Quantum defects of Wannier–Mott excitons from band nonparabolicity

STATEMENT

Let the relative motion of an electron and a hole have the kinetic energy (ħ²k²/2μ)(1 − βk²), and let the pair attract through a screened Coulomb potential. To first order in β, the level with principal quantum number n and orbital quantum number l has the energy

E(n,l) = −Ry/n² − Ry (β/a²) [8/((2l+1)n³) − 3/n⁴],

measured from the band gap. Here a is the exciton Bohr radius and Ry the exciton Rydberg energy. To the same order this is the Rydberg formula E(n,l) = −Ry/(n − δ)² with the quantum defect

δ(n,l) = (β/a²) [4/(2l+1) − 3/(2n)].

At fixed l and large n the defect tends to

δ_l = 4β/((2l+1)a²).

Two levels with the same n and different l are separated by

E(n,l′) − E(n,l) = (8 Ry β/(a²n³)) [1/(2l+1) − 1/(2l′+1)].

The l degeneracy of the hydrogen-like series is thus lifted in proportion to n⁻³. For β > 0 the level of lower l lies deeper.

PREMISES AND CONVENTIONS

1. The pair has zero total momentum: the electron has wave vector k and the hole −k. Near k = 0 the separation of the two bands is the gap E_g plus (ħ²k²/2μ)(1 − βk²), with reduced mass μ > 0. The coefficient β has the dimension of a length squared and does not depend on the direction of k.

2. The potential energy is −e²/(4πε₀εr), with e > 0 the elementary charge and ε a constant relative permittivity. The Hamiltonian contains no further terms.

3. The length and energy units are

a = 4πε₀εħ²/(μe²), Ry = ħ²/(2μa²).

4. Energies are taken to first order in β at fixed n. For β > 0 the truncated kinetic energy tends to −∞ at large k, so the k⁴ term serves here as a perturbation and not as part of an operator to be diagonalised.

PROOF

Step 1. Dimensionless form.

Put ρ = r/a, q = ka and b = β/a². The kinetic energy becomes Ry(q² − bq⁴). The definition of a gives e²/(4πε₀ε) = ħ²/(μa) = 2Ry a, so the potential energy is −2Ry/ρ. Hence

H/Ry = q² − 2/ρ − bq⁴.

Step 2. Unperturbed levels.

For b = 0 write the wave function as (u(ρ)/ρ) times a spherical harmonic. The radial equation for a bound state of energy −Ry/N² is

−u″ + [l(l+1)/ρ² − 2/ρ]u = −u/N².

Insert u = ρ^(l+1) exp(−ρ/N) Σ c_j ρ^j, with j = 0, 1, 2, … Comparing equal powers of ρ gives

(j+1)(j+2l+2) c_(j+1) = 2[(j+l+1)/N − 1] c_j.

If the series does not terminate, it grows like exp(2ρ/N) and u cannot be normalised. It terminates at j = ν if N = ν + l + 1, with ν = 0, 1, 2, … For integer l this N is the principal quantum number n. The recursion also holds for real l ≥ 0, which Step 3 uses.

Step 3. Mean values of 1/ρ and 1/ρ².

The Hellmann–Feynman theorem states that, for a normalised bound state depending smoothly on a parameter, the derivative of the energy equals the mean value of the derivative of the Hamiltonian.

First replace −2/ρ by −2g/ρ. Rescaling ρ by 1/g multiplies all energies by g², so the energy in units of Ry is −g²/n². Its derivative at g = 1 is −2/n², and the derivative of the Hamiltonian is −2/ρ. Therefore

⟨1/ρ⟩ = 1/n².

Next vary l at fixed ν. The energy −1/(ν+l+1)² has the derivative 2/n³, and the radial Hamiltonian has the derivative (2l+1)/ρ². Therefore

⟨1/ρ²⟩ = 2/((2l+1)n³).

For l = 0 this is the limit l → 0 from above. The mean value is continuous there, because u vanishes as ρ^(l+1) at the origin and u²/ρ² stays integrable.

Step 4. Mean value of q⁴.

The unperturbed equation, solved for the kinetic term, reads

q²ψ = (2/ρ − 1/n²)ψ.

Since ψ is finite at the origin, −∇²ψ contains no delta function there. The right-hand side is square integrable, even for l = 0, because the volume element contributes a factor ρ². By Parseval's theorem ⟨q⁴⟩ is the squared norm of q²ψ:

⟨q⁴⟩ = 4⟨1/ρ²⟩ − (4/n²)⟨1/ρ⟩ + 1/n⁴
= 8/((2l+1)n³) − 4/n⁴ + 1/n⁴
= [8n/(2l+1) − 3]/n⁴.

In the original variable, ⟨k⁴⟩ = [8n/(2l+1) − 3]/(a⁴n⁴).

Step 5. First-order energies.

The unperturbed level n is degenerate, so the perturbation −bq⁴ must be diagonalised within it. It is invariant under rotations and commutes with L² and L_z. Each pair (l,m) occurs once in the shell, so the matrix is already diagonal in the states used above. The first-order energy is

E(n,l)/Ry = −1/n² − b⟨q⁴⟩,

which is the first formula of the statement. Subtracting the energies of two values of l at equal n cancels the terms −1/n² and 3b/n⁴ and leaves the stated separation.

Step 6. Quantum defect.

Solving E = −Ry/(n − δ)² for δ gives δ = n − (−E/Ry)^(−1/2). With the energy of Step 5,

δ = n − n[1 + b(8/((2l+1)n) − 3/n²)]^(−1/2).

To first order in b the inverse square root is 1 − (b/2)(8/((2l+1)n) − 3/n²). Hence

δ(n,l) = b[4/(2l+1) − 3/(2n)].

Letting n → ∞ at fixed l removes the second term and gives δ_l = 4β/((2l+1)a²).

The bracket is smallest at the lowest allowed n = l + 1, where it equals (2l+5)/(2(2l+1)(l+1)) > 0. The defect therefore has the sign of β, and β > 0 lowers every level.

Step 7. Splitting compared with level spacing.

The spacing Ry[1/n² − 1/(n+1)²] approaches 2Ry/n³ at large n. The separation of two l values, divided by 2Ry/n³, equals δ(n,l) − δ(n,l′) = δ_l − δ_l′. Splitting and spacing thus shrink with the same power of n, and their ratio tends to a constant. This completes the proof.

ILLUSTRATION: S AND D EXCITONS OF A Cu₂O MODEL IN TWO-PHOTON ABSORPTION

Take ε = 7.5, the static dielectric constant of Cu₂O listed by Kavoulakis (1997). The reduced mass μ = 0.4 m₀, with m₀ the free-electron mass, and the nonparabolicity β = 0.02 nm² are assumed model parameters. The units become

a = 0.992 nm, Ry = 96.8 meV, β/a² = 0.0203.

For S states (l = 0) and D states (l = 2) the defects are

n = 5: δ(5,0) = 0.0752, δ(5,2) = 0.0102;
n → ∞: δ_0 = 0.0813, δ_2 = 0.0163.

The separation formula with l = 0 and l′ = 2 gives

E(n,2) − E(n,0) = 32 Ry β/(5a²n³),

which for n = 5 is 0.101 meV, with the S level below the D level.

Step 6 is illustrated by the figure, which shows δ(n,0) and δ(n,2) against n from the lowest D level, n = 3, upward, for ε = 7.5, μ = 0.4 m₀ and β = 0.02 nm². The points are the levels, and the curves continue the same formula between integer n. Both defects rise towards their limits δ_0 and δ_2, while the distance between them stays the same at every n.

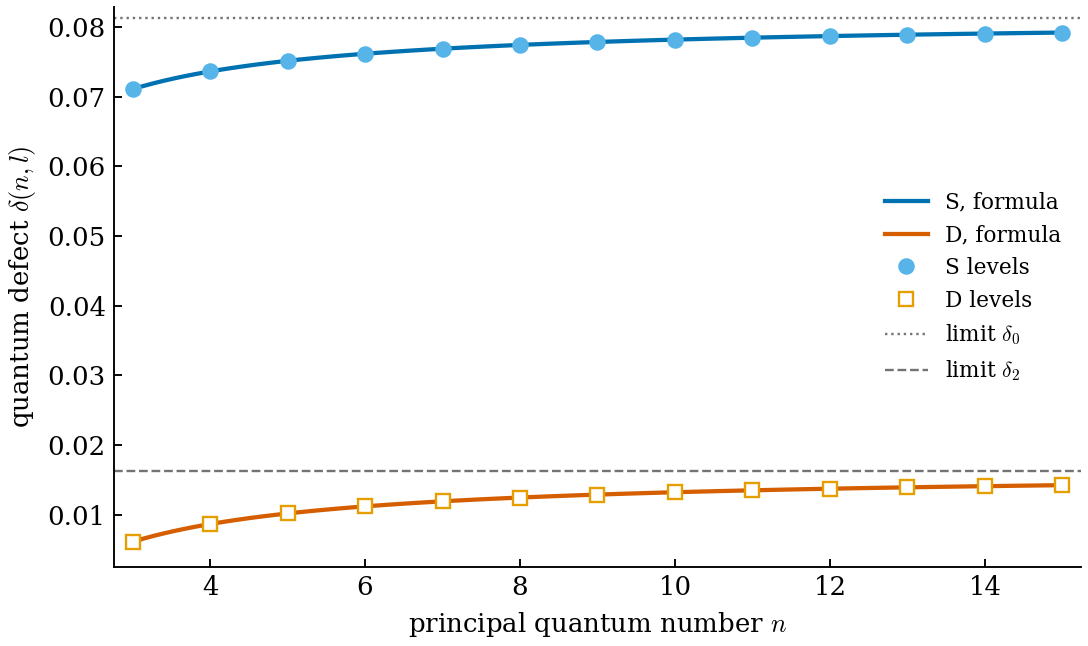

When two photons of equal energy ħω create the exciton, energy conservation requires 2ħω = E_g + E(n,l). The gap cancels in the difference of the two resonances, and the photon energies differ by half the level separation. In this model the 5D resonance therefore lies 0.0503 meV above the 5S resonance on the scale of the single-photon energy.